\section*{The upper bound of the lattice fixed-node Hamiltonian}

\subsection*{Problem}

A Hamiltonian $H$ is a real symmetric matrix $H_{xx'}$ in a finite orthonormal basis of lattice configurations $|x\rangle$. Its lowest eigenvalue is $E_0$. A trial state $\psi$ is real and normalised, and $\psi(x)\neq0$ for every $x$. Two different configurations form a \emph{sign-flip pair} if
\begin{equation}\label{sf}
\psi(x)\,H_{xx'}\,\psi(x')>0 .
\end{equation}
Write $\mathrm{sf}(x)$ for the set of such partners of $x$, and $\mathcal S$ for the set of unordered sign-flip pairs, each counted once. The fixed-node Hamiltonian is the real symmetric matrix
\begin{equation}\label{heff}
H^{\rm eff}_{xx'}=\begin{cases}
H_{xx}+V_{\rm sf}(x), & x'=x,\\
0, & x'\in\mathrm{sf}(x),\\
H_{xx'}, & \text{otherwise},
\end{cases}
\end{equation}
with the sign-flip potential
\begin{equation}\label{vsf}
V_{\rm sf}(x)=\sum_{x'\in\mathrm{sf}(x)}H_{xx'}\frac{\psi(x')}{\psi(x)} .
\end{equation}
Let $E_{\rm eff}$ be the lowest eigenvalue of $H^{\rm eff}$ and $\phi_{\rm eff}$ a normalised eigenvector belonging to it. Define $\Delta=H^{\rm eff}-H$, the energy $E_H=\langle\phi_{\rm eff}|H|\phi_{\rm eff}\rangle$ and the variational Monte Carlo energy $E_{\rm VMC}=\langle\psi|H|\psi\rangle$. The theorem to be proved is
\begin{equation}\label{chain}
E_0\le E_H\le E_{\rm eff}\le E_{\rm VMC}.
\end{equation}

(a) Prove it by writing $\langle\phi|\Delta|\phi\rangle$ as a sum of squares. (b) Prove it again from random walks and the imaginary-time projector, without using (a). (c) State what each route assumes. (d) Find when $E_{\rm eff}$ equals $E_0$ and when it equals $E_{\rm VMC}$. (e) Evaluate the four energies for one plaquette of the $J_1$--$J_2$ square lattice.

\subsection*{(a) Route A: sum of squares and the variational principle}

\paragraph{A1. The difference matrix.}
By \eqref{heff}, $\Delta$ has the diagonal elements $V_{\rm sf}(x)$, the elements $-H_{xx'}$ on sign-flip pairs, and zeros elsewhere. For any vector $\phi$, real or complex, inserting \eqref{vsf} gives
\begin{equation}\label{double}
\langle\phi|\Delta|\phi\rangle=\sum_x\sum_{x'\in\mathrm{sf}(x)}H_{xx'}\left[\frac{\psi(x')}{\psi(x)}|\phi(x)|^2-\phi^*(x)\phi(x')\right].
\end{equation}
Each pair in $\mathcal S$ occurs twice in this double sum, once in each order. Since $H_{xx'}=H_{x'x}$, the two terms combine into
\begin{equation}
t_{xx'}=H_{xx'}\left[r\,|\phi(x)|^2+\frac{|\phi(x')|^2}{r}-2\,\mathrm{Re}\,\phi^*(x)\phi(x')\right],
\end{equation}
where $r=\psi(x')/\psi(x)$.

\paragraph{A2. Completing the square.}
Dividing \eqref{sf} by $\psi(x)^2$ gives $H_{xx'}r>0$. Thus $r$ has the same sign $s=\operatorname{sign}H_{xx'}$ as the matrix element, and
\begin{equation}
H_{xx'}r=|H_{xx'}||r|,\qquad \frac{H_{xx'}}{r}=\frac{|H_{xx'}|}{|r|},\qquad H_{xx'}=s|H_{xx'}| .
\end{equation}
With $s^2=1$, the term $t_{xx'}$ becomes $|H_{xx'}|$ times the squared modulus of $|r|^{1/2}\phi(x)-s|r|^{-1/2}\phi(x')$. Summing over pairs,
\begin{equation}\label{squares}
\langle\phi|\Delta|\phi\rangle=\sum_{\mathcal S}|H_{xx'}|\left|\phi(x)\sqrt{\left|\frac{\psi(x')}{\psi(x)}\right|}-s\,\phi(x')\sqrt{\left|\frac{\psi(x)}{\psi(x')}\right|}\right|^2\ge0 .
\end{equation}
The matrix $\Delta$ is therefore positive semidefinite. Taking the factor $|\psi(x)\psi(x')|$ out of each square, and using that $s$ is also the sign of $\psi(x)\psi(x')$, gives the equivalent form
\begin{equation}\label{ratio}
\langle\phi|\Delta|\phi\rangle=\sum_{\mathcal S}\psi(x)H_{xx'}\psi(x')\left|\frac{\phi(x)}{\psi(x)}-\frac{\phi(x')}{\psi(x')}\right|^2 .
\end{equation}

\paragraph{A3. Action on the trial state.}
The definition \eqref{vsf} gives, for every $x$,
\begin{equation}\label{same}
(\Delta\psi)(x)=V_{\rm sf}(x)\psi(x)-\sum_{x'\in\mathrm{sf}(x)}H_{xx'}\psi(x')=0 .
\end{equation}
Hence $H^{\rm eff}\psi=H\psi$, and in particular $\langle\psi|H^{\rm eff}|\psi\rangle=E_{\rm VMC}$.

\paragraph{A4. The three inequalities.}
The Rayleigh--Ritz principle states that the expectation value of a Hermitian matrix in a normalised state is at least its lowest eigenvalue, with equality if and only if the state is a ground state. Applied to $H$ with the state $\phi_{\rm eff}$, it gives $E_0\le E_H$. Equation \eqref{squares} with $\phi=\phi_{\rm eff}$ gives
\begin{equation}\label{gap}
E_{\rm eff}-E_H=\langle\phi_{\rm eff}|\Delta|\phi_{\rm eff}\rangle\ge0 .
\end{equation}
The principle applied to $H^{\rm eff}$ with the state $\psi$ gives, by \eqref{same},
\begin{equation}
E_{\rm eff}\le\langle\psi|H^{\rm eff}|\psi\rangle=E_{\rm VMC}.
\end{equation}
These three statements are the chain \eqref{chain}.

\subsection*{(b) Route B: random walks and the projector}

\paragraph{B1. Two sets of hopping rates.}
Let $D$ be the diagonal matrix with entries $\psi(x)$. It is invertible, and for any matrix $A$ the transform $\tilde A=D^{-1}AD$, with elements $A_{xx'}\psi(x')/\psi(x)$, has the same eigenvalues as $A$. The row sums of $\tilde H$ are the local energies,
\begin{equation}
E_L(x)=\sum_{x'}\tilde H_{xx'}=\frac{(H\psi)(x)}{\psi(x)} .
\end{equation}
With the probability distribution $\rho(x)=\psi(x)^2$, their mean is
\begin{equation}\label{mean}
\sum_x\rho(x)E_L(x)=E_{\rm VMC}.
\end{equation}
An off-diagonal element of $\tilde H$ is positive on a sign-flip pair and non-positive on any other pair. For $x\neq x'$ split it into two non-negative rates,
\begin{equation}
u_{xx'}=\max(\tilde H_{xx'},0),\qquad w_{xx'}=\max(-\tilde H_{xx'},0),
\end{equation}
and put $u_{xx}=w_{xx}=0$. Then $V_{\rm sf}(x)=\sum_{x'}u_{xx'}$ and $E_L(x)=H_{xx}+\sum_{x'}(u_{xx'}-w_{xx'})$. Define the matrix $L_u$ by its action on a function $f$,
\begin{equation}
(L_uf)(x)=\sum_{x'}u_{xx'}\,[f(x)-f(x')],
\end{equation}
and define $L_w$ in the same way from $w$. Let $E_L$ also denote the diagonal matrix of local energies. Comparing diagonal and off-diagonal elements with \eqref{heff} gives
\begin{equation}\label{split}
\tilde H=E_L+L_w-L_u,\qquad \tilde H^{\rm eff}=E_L+L_w,\qquad \tilde\Delta=L_u .
\end{equation}
Choose $\epsilon>0$ so small that $\epsilon\sum_{x'}u_{xx'}\le1$ and $\epsilon\sum_{x'}w_{xx'}\le1$ for every $x$. The matrices
\begin{equation}
Q=1-\epsilon L_u,\qquad P=1-\epsilon L_w
\end{equation}
then have non-negative entries and unit row sums. They are the transition matrices of two random walks, with the row index as the starting point: $Q$ hops along the removed elements and $P$ along the retained ones.

The product $\rho(x)\tilde H_{xx'}=\psi(x)H_{xx'}\psi(x')$ is symmetric in $x$ and $x'$. Both walks therefore obey detailed balance, for example $\rho(x)P_{xx'}=\rho(x')P_{x'x}$. Summing over $x$ shows that $\rho$ is stationary for both:
\begin{equation}\label{stat}
\sum_x\rho(x)P_{xx'}=\sum_x\rho(x)Q_{xx'}=\rho(x').
\end{equation}

\paragraph{B2. A lemma on non-negative matrices.}
If $M$ has non-negative entries, no eigenvalue $\mu$ exceeds the largest row sum of $M$ in modulus. To see this, take an eigenvector $f$ and a configuration $y$ at which $|f|$ is largest. Then
\begin{equation}\label{lemma}
|\mu|\,|f(y)|=\Big|\sum_{x'}M_{yx'}f(x')\Big|\le|f(y)|\sum_{x'}M_{yx'},
\end{equation}
and division by $|f(y)|>0$ proves the claim.

\paragraph{B3. The walk along the removed elements.}
The symmetric matrix $\Delta$ has real eigenvalues $\delta_k$ and orthonormal eigenvectors $\chi_k$. By \eqref{split}, each $1-\epsilon\delta_k$ is an eigenvalue of $Q$. The lemma gives $|1-\epsilon\delta_k|\le1$, so $\delta_k\ge0$. Expanding $\phi_{\rm eff}$ first in the $\chi_k$, and then in orthonormal eigenvectors $\Phi_k$ of $H$ with eigenvalues $E_k\ge E_0$, yields
\begin{equation}
E_H=E_{\rm eff}-\sum_k\delta_k|\langle\chi_k|\phi_{\rm eff}\rangle|^2\le E_{\rm eff},
\end{equation}
\begin{equation}
E_H=\sum_kE_k|\langle\Phi_k|\phi_{\rm eff}\rangle|^2\ge E_0 .
\end{equation}
These are the first two inequalities of \eqref{chain}.

The same walk gives the size of the difference. Put $f=\phi/\psi$, draw $x$ from $\rho$, and make one step to $x'$ with $Q$. By \eqref{stat}, $x$ and $x'$ both have the distribution $\rho$, so the mean squared change of $f$ is
\begin{equation}
\overline{|f(x)-f(x')|^2}=2\,\mathrm{Re}\sum_x\rho(x)f^*(x)\,[(1-Q)f](x)=2\epsilon\langle\phi|\Delta|\phi\rangle .
\end{equation}
Counted directly, each sign-flip pair is crossed with probability $\epsilon\,\psi(x)H_{xx'}\psi(x')$ in each of its two directions. Equating the two expressions for the mean and dividing by $2\epsilon$ reproduces \eqref{ratio}.

\paragraph{B4. The walk along the retained elements.}
For an imaginary time $\tau>0$, measured in inverse energy units, define
\begin{equation}\label{Z}
Z(\tau)=\langle\psi|e^{-\tau H^{\rm eff}}|\psi\rangle=\sum_{x,x'}\rho(x)\big(e^{-\tau\tilde H^{\rm eff}}\big)_{xx'} .
\end{equation}
Set $\epsilon=\tau/n$, with $n$ large enough for the condition on $\epsilon$ in B1. By \eqref{split}, $e^{-\epsilon E_L}P=1-\epsilon\tilde H^{\rm eff}+O(\epsilon^2)$. The Lie product formula for finite matrices then gives
\begin{equation}\label{lie}
e^{-\tau\tilde H^{\rm eff}}=\lim_{n\to\infty}\big(e^{-\epsilon E_L}P\big)^n .
\end{equation}
Writing out the matrix products shows that $Z$ is the limit of the path sums
\begin{equation}\label{path}
Z_n=\sum_{x_0,\dots,x_n}\rho(x_0)P_{x_0x_1}\cdots P_{x_{n-1}x_n}\exp\Big[-\epsilon\sum_{k=0}^{n-1}E_L(x_k)\Big].
\end{equation}
The factors in front of the exponential are non-negative and sum to one over all paths, so they form a probability distribution. By \eqref{stat}, every $x_k$ has the distribution $\rho$. By \eqref{mean}, the mean of the exponent is then $-n\epsilon E_{\rm VMC}=-\tau E_{\rm VMC}$. Jensen's inequality for the convex exponential function gives $Z_n\ge e^{-\tau E_{\rm VMC}}$ for each admissible $n$, and this survives the limit.

On the other side, the spectral expansion of \eqref{Z} is a weighted mean of exponentials, none of which exceeds $e^{-\tau E_{\rm eff}}$. Together,
\begin{equation}\label{jensen}
e^{-\tau E_{\rm VMC}}\le Z(\tau)\le e^{-\tau E_{\rm eff}} .
\end{equation}
Taking logarithms gives $E_{\rm eff}\le E_{\rm VMC}$, which completes the second proof of \eqref{chain}.

\paragraph{B5. What the path sum converges to.}
By \eqref{lie}, the matrix $e^{-\tau\tilde H^{\rm eff}}$ has non-negative entries. One of its eigenvalues is $e^{-\tau E_{\rm eff}}$, and by \eqref{Z} its largest row sum is at most $Z/\rho_{\min}$, where $\rho_{\min}>0$ is the smallest value of $\rho$. The lemma gives $\rho_{\min}e^{-\tau E_{\rm eff}}\le Z$. With \eqref{jensen},
\begin{equation}\label{limit}
E_{\rm eff}\le-\frac{\ln Z(\tau)}{\tau}\le E_{\rm eff}+\frac{\ln(1/\rho_{\min})}{\tau}.
\end{equation}
The middle expression thus tends to $E_{\rm eff}$ as $\tau\to\infty$. Every exponential in \eqref{path} is at most $\exp[-\tau\min_xE_L(x)]$, so the same limit gives
\begin{equation}\label{lower}
E_{\rm eff}\ge\min_xE_L(x).
\end{equation}

\subsection*{(c) What each route assumes}

\paragraph{Shared premises.}
Both routes take a finite basis, a real symmetric $H$, and a real trial state that vanishes on no configuration. The last premise makes \eqref{vsf} and $D^{-1}$ well defined. Both obtain $E_0\le E_H$ from the fact that $E_0$ is the bottom of the spectrum of $H$. Neither needs a non-degenerate ground state, a connected set of configurations, or a trial state close to an eigenstate. If $E_{\rm eff}$ is degenerate, \eqref{chain} holds for every normalised $\phi_{\rm eff}$ in its eigenspace.

\paragraph{Route A.}
The symmetry of $H$ joins the two orders of a pair in \eqref{double}. Condition \eqref{sf} on the \emph{removed} elements makes the coefficient of each square positive. The remaining tool is the Rayleigh--Ritz principle. The signs of the \emph{retained} elements enter nowhere. The proof therefore also holds when any subset of $\mathcal S$ is removed, provided that \eqref{vsf} is restricted to the same subset. It holds as well with $H^{\rm eff}$ replaced by
\begin{equation}
H_\lambda=H+\lambda\Delta,\qquad\lambda\ge0,
\end{equation}
because $\lambda\Delta$ is positive semidefinite and annihilates $\psi$.

\paragraph{Route B.}
The symmetry of $H$ supplies real spectra and detailed balance. Step B3 needs $u\ge0$, the sign condition on the removed elements. Steps B4 and B5 need in addition $w\ge0$, which says that no sign-flip element is retained. The tools are the lemma \eqref{lemma}, the spectral theorem, the product formula and Jensen's inequality. For the family $H_\lambda$, equation \eqref{split} gives
\begin{equation}
\tilde H_\lambda=E_L+L_w+(\lambda-1)L_u .
\end{equation}
The rates $w+(\lambda-1)u$ are non-negative for $\lambda\ge1$, and the path argument carries over to that range. For $0\le\lambda<1$ the rate on each sign-flip pair is negative, and the path weights are no longer probabilities. In return for its additional premise, route B represents $E_{\rm eff}$ by a sum of non-negative terms and yields \eqref{limit} and \eqref{lower}.

\subsection*{(d) Cases of equality}

\paragraph{First criterion.}
$E_{\rm eff}=E_0$ if and only if $H$ has a ground state $\Phi$ for which $\Phi/\psi$ takes equal values on the two members of every sign-flip pair.

Suppose that $E_{\rm eff}=E_0$. The chain forces $E_H=E_0$, so $\phi_{\rm eff}$ is a ground state of $H$. It also forces the difference \eqref{gap} to vanish, so every term of \eqref{ratio} is zero. Conversely, for a normalised $\Phi$ with the stated property, \eqref{ratio} gives $\langle\Phi|H^{\rm eff}|\Phi\rangle=E_0$. Then $E_{\rm eff}\le E_0$, and the chain gives equality.

\paragraph{Second criterion.}
$E_{\rm eff}=E_{\rm VMC}$ if and only if $\psi$ is an eigenvector of $H$.

If the energies are equal, $\psi$ is a ground state of $H^{\rm eff}$, and \eqref{same} gives $H\psi=E_{\rm eff}\psi$. Conversely, for an eigenvector the local energy equals $E_{\rm VMC}$ on every configuration. Then \eqref{lower} gives $E_{\rm eff}\ge E_{\rm VMC}$, and the chain gives equality.

\subsection*{(e) The $J_1$--$J_2$ plaquette}

\paragraph{Model.}
Take dimensionless spins $1/2$ on a square lattice, with couplings $J_1>0$ on the edges and $J_2>0$ on the diagonals, each bond counted once:
\begin{equation}
H=J_1\sum_{\rm edges}\mathbf S_i\cdot\mathbf S_j+J_2\sum_{\rm diagonals}\mathbf S_i\cdot\mathbf S_j .
\end{equation}
In the $S^z$ basis a bond of strength $J$ contributes $J/4$ to the diagonal for parallel spins and $-J/4$ for antiparallel spins, and it exchanges antiparallel spins with the element $J/2$. Give $\psi$ the Marshall sign $(-1)^m$, where $m$ counts the up spins on one checkerboard sublattice. An edge exchange changes $m$ by one, and a diagonal exchange leaves it unchanged. The sign-flip pairs are therefore the $J_2$ exchanges.

Now keep one plaquette, with sites 1 to 4 numbered around it and total $S^z=0$. Its six configurations form three classes:
\begin{equation}
N:\ \uparrow\downarrow\uparrow\downarrow,\ \downarrow\uparrow\downarrow\uparrow;\qquad X:\ \uparrow\uparrow\downarrow\downarrow,\ \downarrow\downarrow\uparrow\uparrow;\qquad Y:\ \downarrow\uparrow\uparrow\downarrow,\ \uparrow\downarrow\downarrow\uparrow .
\end{equation}
Each $N$ configuration is joined to each $X$ and each $Y$ by $J_1/2$. Each $X$ is joined to each $Y$ by $J_2/2$. With $\mathbf S_A=\mathbf S_1+\mathbf S_3$ and $\mathbf S_B=\mathbf S_2+\mathbf S_4$,
\begin{equation}
H=J_1\,\mathbf S_A\cdot\mathbf S_B+\tfrac12J_2\,(\mathbf S_A^2+\mathbf S_B^2-3).
\end{equation}
For $S_A=S_B=1$, total spin 0, 1 and 2 gives the levels $J_2/2-2J_1$, $J_2/2-J_1$ and $J_2/2+J_1$. One triplet with one singlet gives $-J_2/2$ twice, and two singlets give $-3J_2/2$. Thus $E_0=J_2/2-2J_1$ for $J_2<J_1$, and $E_0=-3J_2/2$ for $J_2>J_1$.

\paragraph{Fixed-node matrix.}
Let $|N\rangle$, $|X\rangle$, $|Y\rangle$ be the normalised sums of the two configurations in each class, and choose
\begin{equation}
\psi\propto a|N\rangle-b|X\rangle-|Y\rangle,\qquad a,b>0 .
\end{equation}
Equation \eqref{vsf} gives $V_{\rm sf}=0$, $J_2/b$ and $J_2b$ on the classes $N$, $X$ and $Y$. The span of the three vectors is invariant under both Hamiltonians, which act there as
\begin{equation}
H=\begin{pmatrix}d_N&J_1&J_1\\J_1&-J_2/2&J_2\\J_1&J_2&-J_2/2\end{pmatrix},\qquad
H^{\rm eff}=\begin{pmatrix}d_N&J_1&J_1\\J_1&d_X&0\\J_1&0&d_Y\end{pmatrix},
\end{equation}
with $d_N=J_2/2-J_1$, $d_X=J_2(1/b-1/2)$ and $d_Y=J_2(b-1/2)$. Since $\psi$ lies in this span, \eqref{limit} shows that $E_{\rm eff}$ is the lowest eigenvalue of the block. It does not depend on $a$.

For an eigenvalue $E$ below $d_X$ and $d_Y$, the last two rows give $\phi_X=J_1\phi_N/(E-d_X)$ and $\phi_Y=J_1\phi_N/(E-d_Y)$. The first row becomes
\begin{equation}
E-d_N-\frac{J_1^2}{E-d_X}-\frac{J_1^2}{E-d_Y}=0 .
\end{equation}
On $E<\min(d_X,d_Y)$ the left side rises monotonically from $-\infty$ to $+\infty$. Its single root there is $E_{\rm eff}$. For the normalised eigenvector, the four pairs in \eqref{squares} add up to
\begin{equation}\label{pgap}
E_{\rm eff}-E_H=J_2\big(\phi_X/\sqrt b-\phi_Y\sqrt b\big)^2 ,
\end{equation}
and the trial energy is
\begin{equation}
E_{\rm VMC}=\frac{d_Na^2-2J_1a(b+1)-\tfrac12J_2(b^2+1)+2J_2b}{a^2+b^2+1}.
\end{equation}

\paragraph{Values.}
Take the assumed model parameters $J_2/J_1=0.5$ and $a=3$, with the three assumed values of $b$ below. The energies of this model, in units of $J_1$, are:

\begin{center}
\begin{tabular}{ccccc}
$b$ & $E_0$ & $E_H$ & $E_{\rm eff}$ & $E_{\rm VMC}$\\ \hline
1 & $-1.7500$ & $-1.7500$ & $-1.7500$ & $-1.6591$\\
2 & $-1.7500$ & $-1.7396$ & $-1.7308$ & $-1.7143$\\
4 & $-1.7500$ & $-1.7060$ & $-1.6831$ & $-1.4231$
\end{tabular}
\end{center}

Every row obeys \eqref{chain}. In the second row the square \eqref{pgap} is $0.00872\,J_1$. For the same row at $\tau=1/J_1$, the projector gives $-\tau^{-1}\ln Z=-1.7239\,J_1$, between $E_{\rm eff}$ and $E_{\rm VMC}$ as \eqref{jensen} requires.

\paragraph{Consequences.}
For $J_2<J_1$ the ground state is $\Phi\propto2|N\rangle-|X\rangle-|Y\rangle$, so all these trial states have its signs. The ratio $\Phi/\psi$ is proportional to $1/b$ on $X$ and to 1 on $Y$. By the first criterion, $E_{\rm eff}=E_0$ if and only if $b=1$: correct signs do not suffice on a lattice. The second row has a lower $E_{\rm VMC}$ than the first but a higher $E_{\rm eff}$, so the theorem does not order the fixed-node energies of different trial states.

The energies $E_{\rm VMC}$, $E_{\rm eff}$ and $E_H$ are plotted against the trial amplitude $b$ at $J_2/J_1=0.5$ and $a=3$, with $E_0$ as a horizontal line. They keep the order \eqref{chain} at every $b$. Both $E_H$ and $E_{\rm eff}$ touch $E_0$ at $b=1$, whereas $E_{\rm VMC}$ is lowest near $b=1.7$, where the fixed-node energy has already risen above $E_0$.

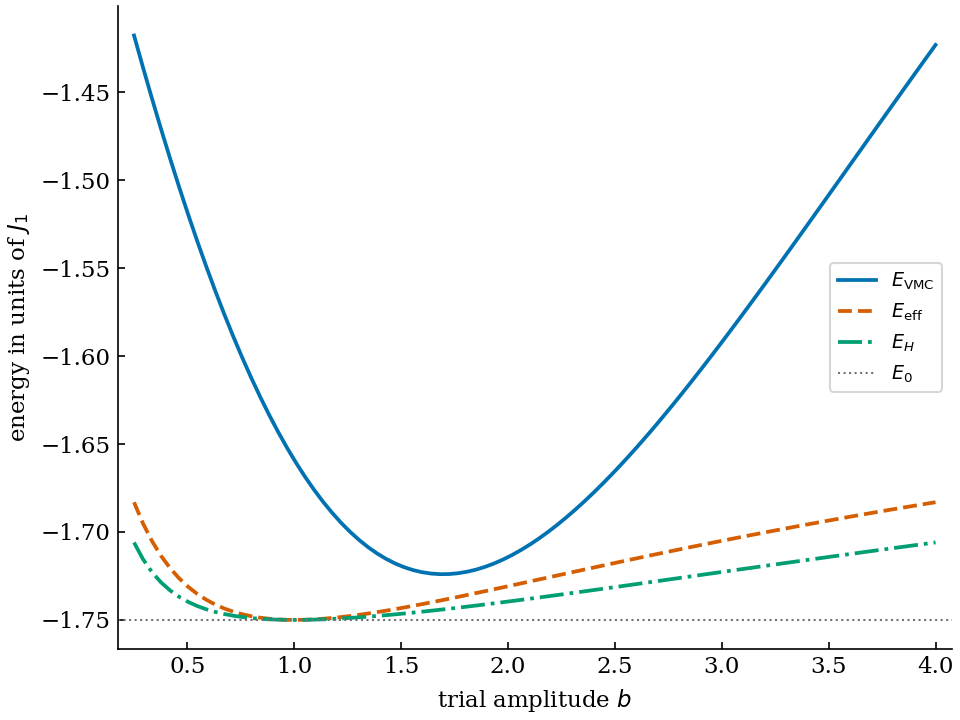

For $J_2>J_1$ and $b=1$, the choice $a=2$ makes $\psi$ an excited eigenvector of $H$. The second criterion gives $E_{\rm eff}=J_2/2-2J_1$, which then holds for every $a$ and lies $2(J_2-J_1)$ above $E_0$.

If the sign-flip elements are removed and $V_{\rm sf}$ is omitted, the state $(|X\rangle+|Y\rangle)/\sqrt2$ has the diagonal element $-J_2/2$ and couples to $|N\rangle$ with $\sqrt2J_1$. The lowest eigenvalue becomes
\begin{equation}
E'=-\tfrac12J_1-\sqrt{\tfrac14(J_1-J_2)^2+2J_1^2}.
\end{equation}
At the assumed coupling ratio $E'=-1.9361\,J_1$, which is below $E_0$. Removing the sign-flip elements without adding the sign-flip potential therefore does not give an upper bound.